# Appendix. Work of forming a small cavity in a liquid

## Model, conventions and result

The system is a model of liquid methanol in which each molecule carries one marked point, its oxygen centre. There are $N$ molecules in a periodic cubic box of volume $V$ at temperature $T$. We write $\rho=N/V$ for the number density of centres and $\beta=1/k_BT$. A configuration $\Gamma$ consists of the centre positions $\mathbf r_1,\dots,\mathbf r_N$ together with the orientations and internal coordinates of the molecules. The premises are the following.

1. **Classical equilibrium.** Configurations have the canonical weight $e^{-\beta U(\Gamma)}$, where the potential energy $U$ does not depend on temperature and the weight has a finite, nonzero integral.
2. **Translation invariance.** $U$ is unchanged when all molecules are displaced by the same vector.
3. **Hard core.** $U=+\infty$ whenever two centres are closer than a distance $d$, an assumed parameter of the model. Apart from this, $U$ may contain any dependence on orientation and any many-body terms.
4. **Definition of the cavity.** A cavity of radius $R$ is an external potential that forbids centres to enter the open ball $r<R$ about the origin. It does not act on the other coordinates of a molecule.

The volume of the cavity is $v=4\pi R^3/3$. We consider radii $R<d$ and a box edge of at least $4d$, so that none of the balls used below meets its own periodic image. The radius $R$ is the distance of closest approach of a centre to the origin. A hard solute of radius $a$ among centres of hard radius $d/2$ therefore has $R=a+d/2$, and a point solute has $R=d/2$.

With $\Phi_R(\Gamma)$ the external potential, the configuration integral is

$$Z_R=\int d\Gamma\,e^{-\beta(U+\Phi_R)}. \tag{1}$$

Averages with this weight are written $\langle\cdots\rangle_R$, and $\langle\cdots\rangle_0$ refers to the liquid without a cavity. The work $W(R)$ is the reversible isothermal work of creating the cavity at fixed $N$ and $V$, which is the change in Helmholtz free energy. The momentum integrals are unaffected by $\Phi_R$ and cancel, so that

$$W(R)=-k_BT\ln\frac{Z_R}{Z_0}. \tag{2}$$

The density of centres in the presence of the cavity is $\rho_R(\mathbf r)=\langle\hat\rho(\mathbf r)\rangle_R$, with $\hat\rho(\mathbf r)=\sum_i\delta(\mathbf r-\mathbf r_i)$. The contact value $G(R)$ is defined as the limit of $\rho_R(\mathbf r)/\rho$ for $r\to R$ from outside, averaged over the direction of $\mathbf r$. By premise 2 the density without a cavity is the same at every point, and since it integrates to $N$ it equals $\rho$.

The results to be derived are

$$W(R)=-k_BT\ln\left(1-\frac{4\pi}{3}\rho R^3\right),\qquad 0\le R\le \frac d2, \tag{3}$$

and, for $0<R<d/2$,

$$\frac{dW}{dR}=4\pi R^2\rho\,k_BT\,G(R),\qquad G(R)=\frac{1}{1-\frac{4\pi}{3}\rho R^3}. \tag{4}$$

The argument of the logarithm is positive throughout this range. Balls of diameter $d$ drawn about the centres do not overlap and leave gaps between them, so their volume fraction $\eta=\pi\rho d^3/6$ is less than 1, and $\rho v\le\eta$ for $R\le d/2$.

## First derivation: counting centres in the undisturbed liquid

### The work as a probability

Let $\chi_i$ equal 1 when centre $i$ lies in the ball $r<R$ and 0 otherwise. The number of centres in the ball is $n=\sum_i\chi_i$. By premise 4 the Boltzmann factor of the cavity is

$$e^{-\beta\Phi_R}=\prod_{i=1}^N(1-\chi_i), \tag{5}$$

which is 1 for $n=0$ and 0 for $n\ge1$. Inserting it in (1) and dividing by $Z_0$ gives the average of this indicator in the undisturbed liquid. That average is the probability $p_0$ of finding the ball empty, and (2) becomes

$$W(R)=-k_BT\ln p_0,\qquad p_0=\Big\langle\prod_{i=1}^N(1-\chi_i)\Big\rangle_0. \tag{6}$$

### Inclusion and exclusion

Multiplying out the product gives one term for each subset of the molecules:

$$\prod_{i=1}^N(1-\chi_i)=\sum_{k=0}^N(-1)^k\sum_{i_1<\dots<i_k}\chi_{i_1}\cdots\chi_{i_k}.$$

A term of the inner sum is 1 when all $k$ chosen centres lie in the ball and 0 otherwise. The inner sum thus counts the ways of choosing $k$ centres from the $n$ that are inside. It equals the binomial coefficient $\binom nk$, with the convention $\binom nk=0$ for $k>n$. Averaging term by term yields

$$p_0=\sum_{k=0}^N(-1)^k\left\langle\binom nk\right\rangle_0. \tag{7}$$

The sum is finite, so no question of convergence arises.

The averages in (7) are integrals of the distribution functions of the liquid. Define the $k$-centre density $\rho^{(k)}(\mathbf x_1,\dots,\mathbf x_k)$ as the average of $\delta(\mathbf x_1-\mathbf r_{i_1})\cdots\delta(\mathbf x_k-\mathbf r_{i_k})$ summed over all ordered sets of $k$ distinct molecules. Integrating each argument over the ball counts the ordered sets inside it, of which there are $n(n-1)\cdots(n-k+1)$. Hence

$$\left\langle\binom nk\right\rangle_0=\frac1{k!}\int_v d^3x_1\cdots\int_v d^3x_k\;\rho^{(k)}(\mathbf x_1,\dots,\mathbf x_k). \tag{8}$$

The term $k=0$ of (7) is 1. For $k=1$ the uniform density gives $\langle n\rangle_0=\rho v$.

### Termination of the series

Any two points of the open ball are less than $2R$ apart. If $2R\le d$, two centres inside the ball would be closer than $d$, and by premise 3 such a configuration has zero weight. The occupation number is then 0 or 1, and every term of (7) with $k\ge2$ vanishes. What remains is

$$p_0=1-\rho v=1-\frac{4\pi}{3}\rho R^3. \tag{9}$$

Substitution in (6) gives (3).

### The contact value

Take $R<d/2$ and let $\Delta$ be any region, of volume $v_\Delta$, within the shell $R<r\le d-R$. Let $n_\Delta$ be the number of centres in it. A point of $\Delta$ at distance $r$ from the origin is less than $r+R\le d$ away from every point of the cavity. A centre in $\Delta$ therefore keeps all other centres out of the cavity, and in every configuration of nonzero weight

$$n_\Delta\prod_{i=1}^N(1-\chi_i)=n_\Delta.$$

Indeed, both sides vanish when $n_\Delta=0$, and the product is 1 when $n_\Delta\ge1$. By (5), an average in the presence of the cavity is an average in the undisturbed liquid conditioned on $n=0$. It follows that

$$\langle n_\Delta\rangle_R=\frac{\big\langle n_\Delta\prod_i(1-\chi_i)\big\rangle_0}{p_0}=\frac{\rho\,v_\Delta}{p_0}.$$

Since $\Delta$ is arbitrary, the density is flat across the shell:

$$\rho_R(\mathbf r)=\frac{\rho}{1-\rho v},\qquad R<r\le d-R. \tag{10}$$

Letting $r\to R$ gives $G=1/(1-\rho v)$. Differentiating (3), with $dv/dR=4\pi R^2$, gives

$$\frac{dW}{dR}=\frac{4\pi R^2\rho\,k_BT}{1-\rho v}=4\pi R^2\rho\,k_BT\,G(R),$$

which completes (4).

## Second derivation: growing the cavity against the force of the liquid

This route starts again from (1) and (2). It finds the force on the cavity wall, obtains a closed differential equation for the contact value, and integrates the force to get the work.

### The force on the wall

Replace the hard wall by a smooth one of thickness $w$:

$$\Phi_R=\sum_i\phi(r_i-R),\qquad f(s)=e^{-\beta\phi(s)}.$$

The function $f$ is continuously differentiable, equals 0 for $s\le-w$, rises monotonically, and equals 1 for $s\ge0$. The wall thus occupies the layer $R-w<r<R$, and the cavity of premise 4 is recovered as $w\to0$. At $R=0$ the potential vanishes everywhere, so that for every $w$ the growth starts from $W=0$ and from the uniform density $\rho$.

The generalized force conjugate to the radius is

$$X=\frac{\partial\Phi_R}{\partial R}=-\sum_i\phi'(r_i-R)=-\int d^3r\,\hat\rho(\mathbf r)\,\phi'(r-R). \tag{11}$$

It is the sum of the outward radial forces that the wall exerts on the centres. Differentiating (1) gives $dZ_R/dR=-\beta Z_R\langle X\rangle_R$, and hence

$$\frac{dW}{dR}=\langle X\rangle_R=-\int d^3r\,\rho_R(\mathbf r)\,\phi'(r-R). \tag{12}$$

The density at $\mathbf r$ contains the Boltzmann factor of the wall for the centre placed there. We separate this factor by writing $\rho_R(\mathbf r)=f(r-R)\,y_R(\mathbf r)$, where $y_R$ is the same configuration integral with that one factor left out. Since $-\phi'f=k_BTf'$, equation (12) becomes

$$\frac{dW}{dR}=k_BT\int_0^\infty dr\,4\pi r^2f'(r-R)\,\bar y_R(r), \tag{13}$$

where the bar denotes the average over directions.

We take as a regularity premise that $y_R(\mathbf r)$ converges uniformly, as $w\to0$, to a function continuous in $\mathbf r$ and $R$. For $w<R$ the weight $f'(r-R)$ is nonnegative, is confined to the wall layer and has unit integral. The integral in (13) therefore tends to $4\pi R^2\bar y_R(R)$. Outside the cavity $f=1$ and $y_R=\rho_R$, so continuity gives $\bar y_R(R)=\rho\,G(R)$. The hard wall thus obeys the contact relation

$$\frac{dW}{dR}=4\pi R^2\rho\,k_BT\,G(R). \tag{14}$$

Dividing by the area shows that the liquid presses on the wall with the pressure $\rho k_BT\,G(R)$. Premise 3 has not been used so far.

### Response of the density to the moving wall

Return to finite $w$. For a function $A(\Gamma)$ that does not depend on $R$, differentiation of the weight and of its normalization gives

$$\frac{\partial\langle A\rangle_R}{\partial R}=-\beta\Big[\langle AX\rangle_R-\langle A\rangle_R\langle X\rangle_R\Big]. \tag{15}$$

Choose $A=\hat\rho(\mathbf r)$. The product $\hat\rho(\mathbf r)X$ is a double sum over molecules. Its terms with equal labels involve the one-centre density. Those with different labels involve the two-centre density $\rho_R^{(2)}(\mathbf r,\mathbf r')$, the average of $\sum_{i\ne j}\delta(\mathbf r-\mathbf r_i)\delta(\mathbf r'-\mathbf r_j)$ in the presence of the wall:

$$\langle\hat\rho(\mathbf r)X\rangle_R=-\phi'(r-R)\,\rho_R(\mathbf r)-\int d^3r'\,\phi'(r'-R)\,\rho^{(2)}_R(\mathbf r,\mathbf r').$$

Inserting this in (15) and using (12) gives

$$\frac{\partial\rho_R(\mathbf r)}{\partial R}=\beta\phi'(r-R)\,\rho_R(\mathbf r)+\beta\int d^3r'\,\phi'(r'-R)\,\rho^{(2)}_R(\mathbf r,\mathbf r')+\beta\rho_R(\mathbf r)\frac{dW}{dR}. \tag{16}$$

### Closing the equation

Let $R<d/2$ and place the point $\mathbf r$ in the shell $R<r\le d-R$. The first term on the right of (16) vanishes because the wall exerts no force at $r>R$. In the second term the point $\mathbf r'$ lies in the wall layer, so the distance between $\mathbf r$ and $\mathbf r'$ is less than $r+R\le d$. By premise 3 the two-centre density is zero at such separations, and this term vanishes too. Equation (16) reduces to

$$\frac{\partial\ln\rho_R(\mathbf r)}{\partial R}=\beta\frac{dW}{dR}. \tag{17}$$

A point in the shell belonging to radius $R$ also lies in the shell belonging to every smaller radius. We may therefore integrate (17) at fixed $\mathbf r$, starting from zero radius, where the density is $\rho$ and the work is zero:

$$\rho_R(\mathbf r)=\rho\,e^{\beta W(R)},\qquad R<r\le d-R.$$

This holds for every $w$ and so survives the limit $w\to0$. Taking $r\to R$ afterwards gives $G=e^{\beta W}$, whose derivative is $dG/dR=\beta G\,dW/dR$. Eliminating $dW/dR$ with (14) leaves a closed equation for the contact value:

$$\frac{dG}{dR}=4\pi\rho R^2G^2,\qquad G(0)=1. \tag{18}$$

### Integration

Equation (18) is equivalent to $d(1/G)/dR=-4\pi\rho R^2$. With the initial condition its solution is

$$\frac1{G(R)}=1-\frac{4\pi}{3}\rho R^3,$$

which together with (14) is (4). The work is the integral of the force. With the substitution $x=4\pi\rho R'^3/3$,

$$W(R)=k_BT\int_0^R\frac{4\pi\rho R'^2\,dR'}{1-\frac{4\pi}{3}\rho R'^3}=k_BT\int_0^{\rho v}\frac{dx}{1-x}=-k_BT\ln(1-\rho v). \tag{19}$$

The integral $Z_R$ is continuous in $R$, so (19) extends to $R=d/2$. This is (3).

## What each route assumes

### Shared premises

Both routes use premises 1 to 4, and both hold at finite $N$ and $V$. Neither uses pairwise additivity of $U$, a spherical molecular shape or a thermodynamic limit. Two models that satisfy the premises with the same $\rho$ and $T$ therefore have the same $W(R)$ and $G(R)$ for radii below half the smaller of their core distances, whatever their attractive or directional forces.

The premises enter the two routes at different steps:

| | Counting | Growth |
|---|---|---|
| Ensemble in which averages are taken | Undisturbed liquid | Liquid with a wall, at each radius from 0 to $R$ |
| Use of translation invariance | Mean occupation $\langle n\rangle_0=\rho v$ | Initial density in (17) |
| Use of the hard core | Terms $k\ge2$ of (7) vanish, and a centre in the shell empties the cavity | Two-centre term of (16) vanishes |
| Additional premise | None | Regularity of $y_R$ as $w\to0$ |
| Quantity solved for | $p_0$, then $W$ | $G$, then $W$ |
| Status of the contact relation | Found by comparing two results, for $R<d/2$ | Derived before the hard core is used |

### The counting route

Equations (6) and (7) follow from premises 1 and 4. To reach (9), this route needs a uniform mean density and zero probability for two or more centres in the ball. The hard core is sufficient for the second condition, and the condition itself is also necessary, as the following bound shows.

For each integer $n\ge0$, the indicator of $n=0$ exceeds $1-n$ by $\max(n-1,0)$. This excess is zero for $n\le1$, and for $n\ge2$ it is positive and at most $n(n-1)/2$. Averaging, without use of premise 3, gives

$$0\le p_0-(1-\rho v)\le\left\langle\binom n2\right\rangle_0. \tag{20}$$

Whenever $\rho v<1$, the right side of (3) is consequently an upper bound on the work. The bound is attained precisely when multiple occupation has zero probability.

The right side of (20) can be written as a single integral. Let $\rho^2g(s)$ be the two-centre density of the undisturbed liquid at separation $s$, averaged over directions. At a fixed separation vector, both members of a pair are in the ball when the first lies in the intersection of two balls of radius $R$ a distance $s$ apart. This intersection consists of two spherical caps and has the volume

$$\gamma(s)=2\int_{s/2}^R\pi(R^2-z^2)\,dz=\frac{\pi}{12}(4R+s)(2R-s)^2,\qquad s\le2R.$$

With the hard core restored, (8) gives for $R>d/2$

$$\left\langle\binom n2\right\rangle_0=\frac{\rho^2}{2}\int_d^{2R}ds\,4\pi s^2g(s)\,\gamma(s). \tag{21}$$

Suppose that $g(s)$ has a finite limit $g_d$ as $s\to d$ from above, and put $\varepsilon=2R-d$. To leading order in $\varepsilon$ we may set $s^2=d^2$ and $4R+s=3d$ in the integrand, while $(2R-s)^2$ integrates to $\varepsilon^3/3$. Then

$$\left\langle\binom n2\right\rangle_0=\frac{\pi^2}{6}\rho^2g_d\,d^3\varepsilon^3+o(\varepsilon^3). \tag{22}$$

By (20) and (22), just beyond $R=d/2$ the work falls below the expression in (3) by an amount at most of order $\varepsilon^3$.

### The growth route

This route uses equilibrium at every intermediate radius and the regularity premise that turns (13) into (14). The limit does not depend on the shape of $f$, because the monotonic rise of $f$ from 0 to 1 across the layer is all that was used. The contact relation (14) is independent of the hard core and so holds for $R\ge d/2$ as well.

The restriction on the radius comes from closing (16). A point just outside the wall is at most about a diameter $2R$ from any point on it, and the two-centre term drops out when all these distances lie within the core. For $2R>d$ part of the wall is farther than $d$ from the point, and premise 3 no longer makes that term vanish. Both routes thus arrive at the same geometric condition, that the diameter of the cavity not exceed the least distance between centres.

## Direct check with two molecules

For $N=2$ with no interaction other than the hard core, the configuration integral can be evaluated directly. The orientational and internal factors cancel in (2) and are omitted. With $v_d=4\pi d^3/3$, the undisturbed integral is $Z_0=V(V-v_d)$.

Let the first centre lie outside the cavity at distance $r$ from the origin, and let $\Lambda(r)$ be the volume common to the cavity and the ball of radius $d$ about that centre. The second centre then has the volume $V-v-v_d+\Lambda(r)$ available. The integral of $\Lambda$ over all positions of the first centre is $v\,v_d$, since each point of the cavity is covered from a set of positions of volume $v_d$. For $r\le d-R$ the cavity is covered completely and $\Lambda=v$. When $R\le d/2$ this includes all positions inside the cavity, which contribute $v^2$ to the integral and have to be removed. Therefore

$$Z_R=(V-v)(V-v-v_d)+v\,v_d-v^2=(V-v_d)(V-2v).$$

The ratio $Z_R/Z_0=1-2v/V$ reproduces (3) with $\rho=2/V$. The density at contact is $2(V-v_d)/Z_R=\rho/(1-\rho v)$, which reproduces the contact value in (4).

## Consequences and values for the model liquid

At fixed $N$ and $V$, the quantity $\beta W$ in (3) does not depend on temperature. The changes in internal energy and entropy on forming the cavity are therefore

$$\Delta E=\frac{\partial(\beta W)}{\partial\beta}=0,\qquad \Delta S=-\frac{\partial W}{\partial T}=k_B\ln(1-\rho v). \tag{23}$$

Under these conditions the work is entirely entropic, $W=-T\Delta S$. Expanding the logarithm gives

$$\beta W=\rho v+\tfrac12(\rho v)^2+\tfrac13(\rho v)^3+\cdots,$$

whose first term is the work done against the ideal pressure $\rho k_BT$. All further terms are positive, in accord with $G>1$.

For numerical values take $T$ = 300 K, an assumed density of oxygen centres $\rho$ = 15 nm$^{-3}$ and an assumed core distance $d$ = 0.24 nm. The results are those of the model with these parameters. Equation (3) then holds up to $R$ = 0.12 nm, and the ideal pressure is 62.1 MPa. In the last row of the table, $G$ and the wall pressure are limits as $R\to d/2$ from below.

| $R$ (nm) | $\rho v$ | $W/k_BT$ | $N_AW$ (kJ/mol) | $G$ | $\rho k_BT\,G$ (MPa) |
|---|---|---|---|---|---|
| 0.03 | 0.00170 | 0.00170 | 0.00424 | 1.002 | 62.2 |
| 0.06 | 0.0136 | 0.0137 | 0.0341 | 1.014 | 63.0 |
| 0.09 | 0.0458 | 0.0469 | 0.117 | 1.048 | 65.1 |
| 0.12 | 0.109 | 0.115 | 0.287 | 1.122 | 69.7 |

The last row describes a point solute, for which $\rho v$ equals the volume fraction $\eta$ and $W=-k_BT\ln(1-\eta)$. A ball of this radius in the undisturbed model liquid is empty with probability 0.891. The work of emptying it exceeds the ideal term $\rho v\,k_BT$ by 5.9 percent, and the entropy change per mole of cavities is −0.956 J/(mol K).

The wall pressure and the work both rise above their ideal values as the cavity grows, the work more slowly because it accumulates the pressure over all smaller radii. The figure shows the two ratios, $G$ from (4) and $\beta W/\rho v$ from (3), against $R$ for $\rho$ = 15 nm$^{-3}$ and $d$ = 0.24 nm. Both tend to 1 for a vanishing cavity, and as $R\to d/2$ they reach 1.122 and 1.059, respectively.

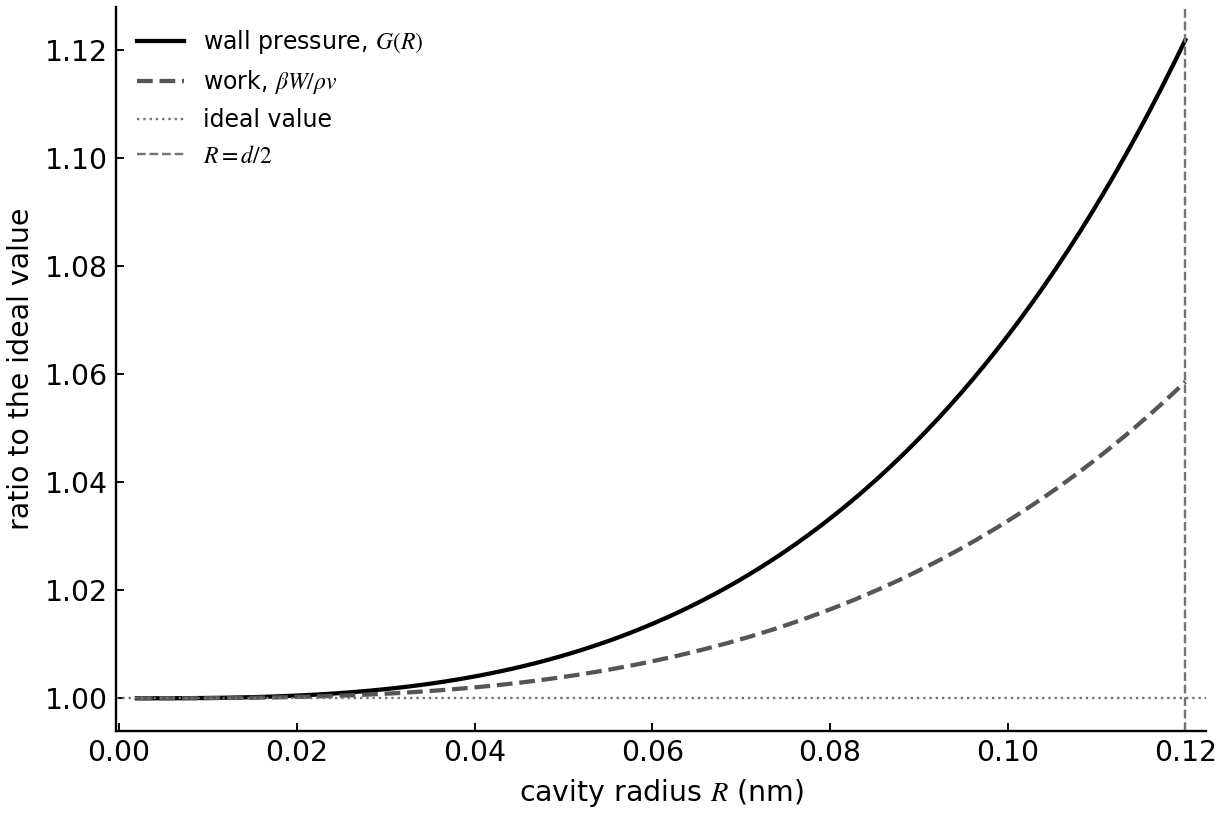

